An isolated, negatively charged monolayer can lose electrons by tunnelling into vacuum. In a WKB model with a triangular barrier and no image force, the escape probability contains $e^{-G}$, where $G\propto W^{3/2}/F$. Without scattering, the in-plane wavevector $k$ is conserved and its kinetic energy cannot help the escape, so $W=\phi+\hbar^2k^2/2m$. Along each curve, $G=60$.

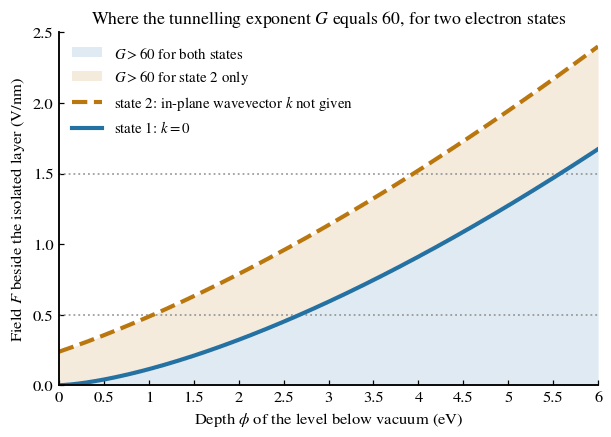

**1. What does the left edge reveal about state 2?**

The dashed curve starts above zero. A barrier remains even for a level at the vacuum energy, so $k\neq0$.

**2. Compare the horizontal gaps between the curves along the two dotted lines. What do they measure?**

The gaps match. Equal $F$ and $G$ require equal $W$, so the gap is $\hbar^2k^2/2m$. A different prefactor in $G$ would make the gap grow with $F$.

**3. How large is $k$?**

The gap is about 1.6 eV. With $\hbar^2/m=0.0762$ eV nm²,

$$k=\sqrt{2\times1.6/0.0762}\approx6.5\ \text{nm}^{-1}.$$

**4. Where would the curve start for a state with twice this $k$?**

At $\phi=0$, $W\propto k^2$, so $F\propto W^{3/2}\propto k^3$. The start rises to eight times the dashed curve's intercept, about 1.9 V/nm: higher than the solid curve reaches anywhere in the figure.